# Optimum temperature of pyridine-catalysed silica growth from SiCl₄ and water

Pyridine bound to a surface hydroxyl opens a path for SiCl₄ to react there. Heating speeds up the reaction of each occupied hydroxyl but also drives pyridine off. I want the temperature at which the product of the two effects is largest, and the conditions under which such a temperature exists.

## Premises and conventions

I treat the SiCl₄ pulse as the kinetically limited half-reaction,

$$\text{–OH} + \text{SiCl}_4 \rightarrow \text{–O–SiCl}_3 + \text{HCl},$$

and assume the following.

1. A hydroxyl reacts if it carries a pyridine molecule; the uncatalysed path is left out. An occupied hydroxyl reacts with the rate constant $k = A\,e^{-E/RT}$, with $E>0$. The SiCl₄ pressure is fixed and contained in $A$, which does not depend on temperature.
2. Pyridine adsorbs on equivalent, independent hydroxyls, at most one molecule on each. No other species competes for them, and pyridine is not consumed.
3. Pyridine exchange with the gas is fast compared with the SiCl₄ reaction, so the coverage stays at equilibrium at the fixed pyridine pressure $p$.
4. The adsorption constant is $K = K_0\,e^{Q/RT}$. Here $Q>0$ is the heat released per mole on adsorption, and $K_0$ is independent of temperature with the unit of inverse pressure.
5. The water pulse runs to completion and restores the same number $N_0$ of hydroxyls per area at every temperature.

$R$ is the gas constant, energies are molar, and $\theta$ is the fraction of the remaining hydroxyls that carry pyridine.

## Coverage and rate

At adsorption equilibrium, the adsorption rate $k_a p(1-\theta)$ equals the desorption rate $k_d\theta$. With $K=k_a/k_d$ this gives

$$\frac{\theta}{1-\theta}=Kp,\qquad \theta=\frac{Kp}{1+Kp}. \tag{1}$$

The rate per remaining hydroxyl is $r=k\theta$. I use $\beta = 1/RT$ as the variable, because both exponents are linear in it:

$$r(\beta)=A\,e^{-E\beta}\,\frac{K_0p\,e^{Q\beta}}{1+K_0p\,e^{Q\beta}}. \tag{2}$$

The link to growth follows from the number $N$ of unreacted hydroxyls per area. During the SiCl₄ pulse $dN/dt=-rN$, so after a pulse of length $\tau$ the number of silicon atoms added per area is

$$G = N_0\left(1-e^{-r\tau}\right).$$

At fixed $\tau$, $G$ increases strictly with $r$. The temperature that maximises $r$ therefore also maximises the growth per cycle.

## The stationary point

The logarithm of (2) is

$$\ln r=\ln A-E\beta+\ln(K_0p)+Q\beta-\ln\!\left(1+K_0p\,e^{Q\beta}\right).$$

The last term has the derivative $-Q\,Kp/(1+Kp)=-Q\theta$. Hence

$$\frac{d\ln r}{d\beta}=-E+Q(1-\theta). \tag{3}$$

The apparent activation energy is defined as $E_\text{app}=-d\ln r/d\beta$, so

$$E_\text{app}=E-Q(1-\theta). \tag{4}$$

On a nearly full surface it approaches $E$. On a nearly empty one it approaches $E-Q$, which is negative if $Q>E$.

Setting (3) to zero gives the coverage at the stationary point,

$$\theta^*=1-\frac{E}{Q}. \tag{5}$$

Since $0<\theta<1$ at any finite temperature, this requires $Q>E$. Inserting (5) into (1) gives

$$K_0p\,e^{Q/RT^*}=\frac{\theta^*}{1-\theta^*}=\frac{Q-E}{E}.$$

I divide by $K_0p$, take the logarithm and solve for the temperature:

$$\boxed{T^*=\frac{Q}{R\,\ln\!\left(\dfrac{Q-E}{E\,K_0\,p}\right)}} \tag{6}$$

This is positive and finite if the argument of the logarithm exceeds 1, that is, if

$$K_0p<\frac{Q-E}{E}. \tag{7}$$

## Why it is a maximum, and when there is none

From (1), $\ln[\theta/(1-\theta)]=\ln(K_0p)+Q\beta$. Differentiation gives $d\theta/d\beta=Q\,\theta(1-\theta)$, and (3) then yields

$$\frac{d^2\ln r}{d\beta^2}=-Q^2\theta(1-\theta)<0. \tag{8}$$

So $\ln r$ is strictly concave in $\beta$. A stationary point is then the single global maximum over all positive temperatures. Because $\beta$ maps one-to-one onto $T$, this also holds on the temperature axis. At the peak, (5) turns the curvature into $-E(Q-E)$.

Two cases have no peak:

- **$Q\le E$.** As $\theta>0$, the right side of (3) is below $-E+Q\le0$. The rate falls with $\beta$ and so rises with temperature throughout.
- **$Q>E$, but (7) is violated.** The coverage increases with $\beta$ from its limit $K_0p/(1+K_0p)$ at $\beta\to0$. That limit is already at least $1-E/Q$, so (3) is negative for every $\beta>0$. The rate again rises with temperature throughout.

## Height, shape and pressure dependence of the peak

Solving the peak condition for the exponential gives $e^{-Q/RT^*}=K_0p\,E/(Q-E)$. Raising this to the power $E/Q$ gives $e^{-E/RT^*}$, and multiplication by $A\theta^*$ gives

$$r_\text{max}=A\left(1-\frac EQ\right)\left(\frac{E\,K_0\,p}{Q-E}\right)^{E/Q}. \tag{9}$$

As long as (7) holds, the best attainable rate grows with pyridine pressure as $p^{E/Q}$.

For the shape, let $x=\beta-\beta^*$ with $\beta^*=1/RT^*$. Then $Kp=\frac{Q-E}{E}\,e^{Qx}$, and (1) gives

$$\theta=\frac{(Q-E)\,e^{Qx}}{E+(Q-E)\,e^{Qx}}.$$

I multiply by $e^{-Ex}$, divide by $\theta^*=(Q-E)/Q$, and then divide numerator and denominator by $e^{(Q-E)x}$:

$$\frac{r}{r_\text{max}}=\frac{Q}{E\,e^{-(Q-E)x}+(Q-E)\,e^{Ex}}. \tag{10}$$

The pressure and $K_0$ have dropped out. They shift the peak along the $1/T$ axis without changing its relative shape there. The shift follows from (6):

$$\frac{d(1/T^*)}{d\ln p}=-\frac RQ. \tag{11}$$

More pyridine moves the optimum to higher temperature, while the coverage at the optimum stays at $1-E/Q$.

## Numerical illustration: pyridine at 0.05 mbar

The pyridine pressure is $p=$ 5 Pa. For the model I assume $E=$ 20 kJ/mol, $Q=$ 60 kJ/mol and $K_0=$ 10⁻¹⁰ Pa⁻¹. The temperatures below belong to this parameter set and are not measured properties of the SiCl₄–water–pyridine system.

First I check the existence conditions. $Q$ exceeds $E$, and $K_0p=$ 5.00 × 10⁻¹⁰ lies below $(Q-E)/E=$ 2. A peak therefore exists. The logarithm in (6) is 22.11, and

$T^*=$ 326 K, at a coverage $\theta^*=$ 0.667.

Equations (1), (10) and (4) give the values on either side of the peak:

| $T$ / K | $\theta$ | $r/r_\text{max}$ | $E_\text{app}$ / (kJ/mol) |
|---|---|---|---|
| 300 | 0.933 | 0.732 | 16.0 |
| 326 | 0.667 | 1 | 0 |
| 400 | 0.0331 | 0.193 | −38.0 |

On the cold side most hydroxyls carry pyridine, and the barrier limits the rate. On the hot side the loss of pyridine outweighs the faster reaction, and the apparent activation energy is negative.

Setting (10) equal to 1/2 gives two roots in $x$. They correspond to 285 K and 367 K, and between these temperatures the rate per hydroxyl is at least half its maximum.

With ten times the pyridine pressure and all other parameters unchanged, (6) puts the optimum at 364 K. By (9), the maximum rate rises by a factor of 2.15.

The plot below shows the rate per remaining hydroxyl against temperature at 5 Pa and 50 Pa of pyridine, relative to the maximum at the lower pressure, with $E=$ 20 kJ/mol, $Q=$ 60 kJ/mol, and $K_0$ and $A$ held fixed. On the cold side the two curves nearly coincide, because the surface is almost full at either pressure. With more pyridine the rate keeps rising to a higher temperature before desorption turns it down, so the peak is both higher and further to the right.

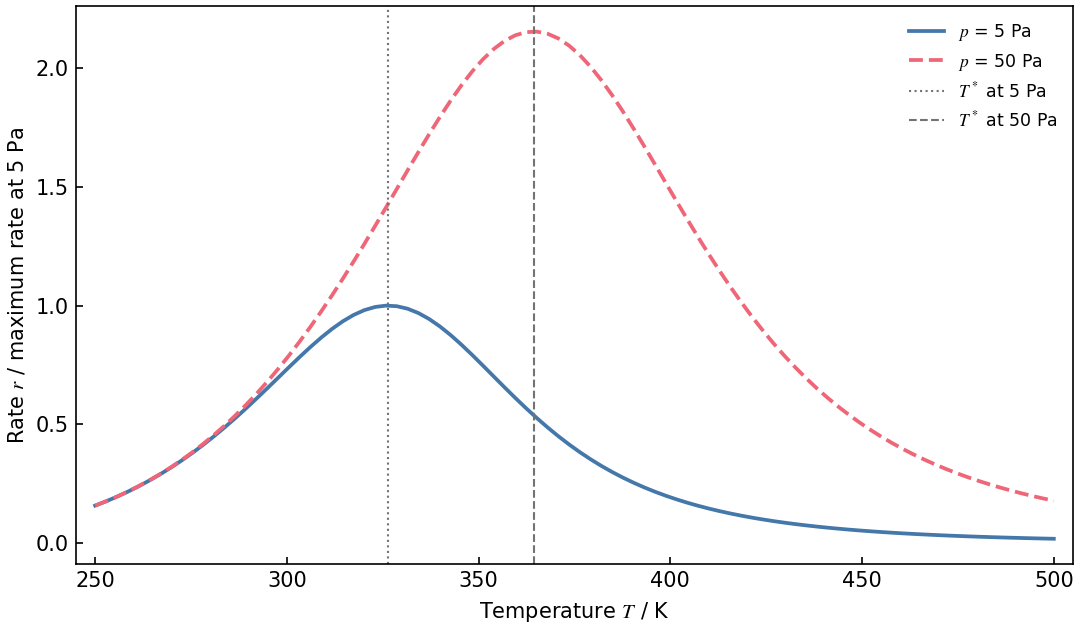

